MINIMUM TOTAL PRESSURE OF A GAS-RELEASING INTERFACE REACTION

1. Statement

Two or more pure solids in contact react and release ideal gases i = 1, …, m with stoichiometric coefficients n_i > 0. Further pure solids may form. Let n = Σ n_i, and let K be the equilibrium constant of the reaction at temperature T. In every equilibrium state the total pressure P of the released species satisfies

P/p0 ≥ n [K / Π n_i^(n_i)]^(1/n).   (1)

Equality holds if and only if the partial pressures are in the ratio of the coefficients, p_1 : p_2 : … = n_1 : n_2 : …. A closed cavity that initially contains none of the released species reaches this state, provided that all solids of the reaction are present at equilibrium and that no other process adds or removes these species.

The right-hand side of (1), multiplied by p0, is called P_min below.

2. Symbols and premises

Sums Σ and products Π run over the released gases. The standard pressure is p0 = 100000 Pa, p_i is a partial pressure, and y_i = p_i/p0. P = Σ p_i leaves out any inert gas. The solids are pure, and their chemical potentials are taken as independent of the gas pressure, so their activities equal 1. Equilibrium then reads

Π y_i^(n_i) = K,  with RT ln K = −ΔG°,   (2)

where ΔG° is the standard Gibbs energy of the reaction as written, per mole of reaction.

3. Silica film on a carbon layer

The reaction is

SiO2(s) + C(s) = SiO(g) + CO(g).

Here n_SiO = n_CO = 1 and n = 2, so (1) becomes

P_min = 2 p0 √K.

The model contains this reaction alone. At T = 1600 K its standard Gibbs energy is assumed to be ΔG° = 150 kJ/mol. The pressures and energies that follow are therefore results of the model:

K = 1.27 × 10⁻⁵
P_min = 712 Pa
p_SiO = p_CO = 356 Pa at the minimum.

Three consequences, proved in section 6, describe the interface away from the minimum.

(a) If the equilibrium gas has the ratio r = p_CO/p_SiO, then P = P_min (1 + r)/(2√r). For r = 9 the total is 5/3 of the minimum.

The total pressure is lowest where the partial pressures of SiO and CO are equal, and it rises on both sides as one of the gases comes to dominate. The curves show the equilibrium states of the model against the ratio r, with T = 1600 K and ΔG° = 150 kJ/mol held fixed.

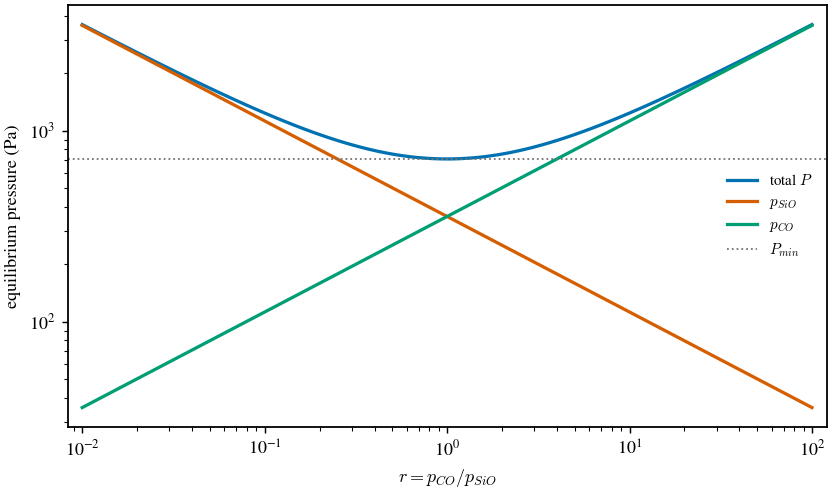

(b) If a closed cavity is first charged with CO, whose pressure alone at the final volume and temperature would be a, then P = √(a² + P_min²). For a = 1000 Pa the total is 1230 Pa, of which SiO contributes 114 Pa.

(c) If the total pressure of SiO and CO at the interface is held below P_min, the reaction has a forward driving force at every composition of the gas. At 100 Pa this driving force is at least 52.2 kJ per mole of reaction.

4. First derivation: a logarithmic inequality

The proof compares an arbitrary equilibrium state with the one whose partial pressures are proportional to the coefficients.

Step 1. The reference state. Put y_i = n_i t in (2). This gives t^n Π n_i^(n_i) = K, hence

t = [K / Π n_i^(n_i)]^(1/n).   (3)

There is one such state, and its total pressure is p0 Σ n_i t = n t p0.

Step 2. Scaled pressures. For any equilibrium state define u_i = y_i/(n_i t) > 0. From (2) and (3),

Π u_i^(n_i) = K / [t^n Π n_i^(n_i)] = 1.

Taking the logarithm gives

Σ n_i ln u_i = 0.   (4)

Step 3. The inequality. The function f(u) = u − 1 − ln u has the derivative 1 − 1/u, which is negative for 0 < u < 1 and positive for u > 1. Its minimum is f(1) = 0. Therefore ln u ≤ u − 1 for all u > 0, with equality at u = 1 alone.

Step 4. Summation. Multiply this inequality for each u_i by n_i > 0, add, and use (4):

0 = Σ n_i ln u_i ≤ Σ n_i (u_i − 1) = Σ y_i/t − n.

Since Σ y_i = P/p0, it follows that P/p0 ≥ n t. Inserting (3) gives (1).

Step 5. Equality. The sum of the non-negative terms n_i f(u_i) vanishes if and only if every u_i equals 1. Then y_i = n_i t, which is the stated ratio of partial pressures.

5. Second derivation: pressure along a path of equilibrium states

This proof treats P as a function of the chemical potentials μ_i and follows it along a straight line in the space of these potentials.

Step 1. The equilibrium plane. Let G_s be the stoichiometric sum of the chemical potentials of the reactant solids minus that of the product solids. At fixed T it is a constant, and equilibrium requires

Σ n_i μ_i = G_s.   (5)

Step 2. The slope of the pressure. Let c_i be the amount of species i per volume. For the gas formed by the released species, the Gibbs–Duhem relation at fixed T is

dP = Σ c_i dμ_i.   (6)

An inert ideal gas leaves the relation between p_i and μ_i unchanged, so (6) also holds for the reactive part P of a mixture with such a gas.

Step 3. The stoichiometric state. Look for a state on the plane (5) with c_i* = n_i c. For ideal gases p_i = c_i RT and μ_i = μ_i° + RT ln(c_i RT/p0). Equation (5) becomes

Σ n_i μ_i° + RT [Σ n_i ln n_i + n ln(cRT/p0)] = G_s.

Because ΔG° = Σ n_i μ_i° − G_s = −RT ln K, this reduces to

n ln(cRT/p0) = ln K − Σ n_i ln n_i.

It has one solution, cRT/p0 = [K / Π n_i^(n_i)]^(1/n). The total pressure of this state is

P* = RT Σ n_i c = n p0 [K / Π n_i^(n_i)]^(1/n).   (7)

Step 4. The path. Let μ_i be the potentials of any other equilibrium state, μ_i* those of the stoichiometric state, and a_i = μ_i − μ_i*. Both states satisfy (5), so

Σ n_i a_i = 0.   (8)

Consider μ_i(s) = μ_i* + s a_i for 0 ≤ s ≤ 1. By (8) each point of this line satisfies (5) and is an equilibrium state. The ideal-gas potential gives the concentrations on the line as

c_i(s) = n_i c exp(s a_i/RT).

Step 5. First and second derivatives. From (6),

dP/ds = Σ c_i(s) a_i.

At s = 0 this equals c Σ n_i a_i, which is zero by (8). A further differentiation gives

d²P/ds² = Σ c_i(s) a_i²/RT.

The two states differ, so at least one a_i is non-zero and the second derivative is positive along the whole line. The slope dP/ds thus rises from zero and is positive for 0 < s ≤ 1. Hence P(1) > P(0) = P*.

Every equilibrium state other than the stoichiometric one has a total pressure above P*. With (7), this is (1) together with its condition for equality.

6. Proofs of the consequences

Closed cavity. If the reaction alone supplies the gases and has advanced by ξ moles, the cavity contains n_i ξ moles of species i. At gas volume V the partial pressures are p_i = n_i ξRT/V. They are in the ratio of the n_i for every V, so the equilibrium state is the one with equality in (1). The advance is ξ = P_min V/(nRT). In the silica–carbon model each cubic metre of gas volume consumes 0.0268 mol of SiO2 and the same amount of C. Both solids must initially be present in more than this amount.

Consequence (a). Insert p_CO = r p_SiO in p_SiO p_CO = K p0². Then p_SiO = p0 √(K/r), and

P = (1 + r) p0 √(K/r) = P_min (1 + r)/(2√r).

Consequence (b). Let x be the partial pressure of SiO at equilibrium. The reaction adds the same pressure x to the CO, so x(x + a) = K p0². The positive root is

x = [−a + √(a² + (2p0)² K)]/2.

The total is P = a + 2x = √(a² + (2p0)² K). Since (2p0)² K = P_min², the stated formula follows.

Consequence (c). For any gas with positive partial pressures, in equilibrium or not, define Q = Π y_i^(n_i). The algebra of section 4 applies with Q in place of K and gives P/p0 ≥ n [Q / Π n_i^(n_i)]^(1/n). Division by the expression for P_min/p0 and solution for Q yield

Q ≤ K (P/P_min)^n.

The Gibbs energy of the reaction is ΔG = RT ln(Q/K), hence

−ΔG ≥ nRT ln(P_min/P).

For P < P_min the right-hand side is positive, and the reaction is driven forward. Equality holds for the gas whose partial pressures are in the ratio of the n_i.

Unequal coefficients. A silica film on silicon carbide can be described by

2 SiO2(s) + SiC(s) = 3 SiO(g) + CO(g).

With n = 4 and Π n_i^(n_i) = 3³, formula (1) gives P_min/p0 = n (K/3³)^(1/4), where K belongs to this reaction. The minimum lies at p_SiO = 3 p_CO. Equal partial pressures would instead give P/p0 = n K^(1/4), which is larger by the factor 3^(3/4) = 2.28.

Scaling of the equation. If all coefficients are multiplied by λ > 0, K becomes K^λ, n becomes λn, and Π n_i^(n_i) becomes λ^(λn) [Π n_i^(n_i)]^λ. The right-hand side of (1) changes to λn · (1/λ) [K / Π n_i^(n_i)]^(1/n), which is its former value. P_min does not depend on how the reaction equation is scaled.

7. What each route assumes

Both routes assume a fixed temperature, pure solids whose chemical potentials do not depend on the gas pressure, positive coefficients for all gases, and equilibrium of the one reaction considered.

The first route takes the equilibrium law (2) in partial pressures and the additivity P = Σ p_i as its physical input. The ideal-gas premise enters through these two relations. The rest is the inequality ln u ≤ u − 1, and no derivative of a thermodynamic function is used.

The second route takes the equality of chemical potentials (5) and the Gibbs–Duhem relation (6) as its physical input. The ideal-gas premise enters through μ_i(c_i), which supplies the positive second derivative and the value (7). The vanishing slope at c_i proportional to n_i needs (6) and (8) alone. When the released species form the whole gas, this stationarity therefore holds without the ideal-gas premise, whereas the proof that the point is a minimum and the formula for P_min retain it.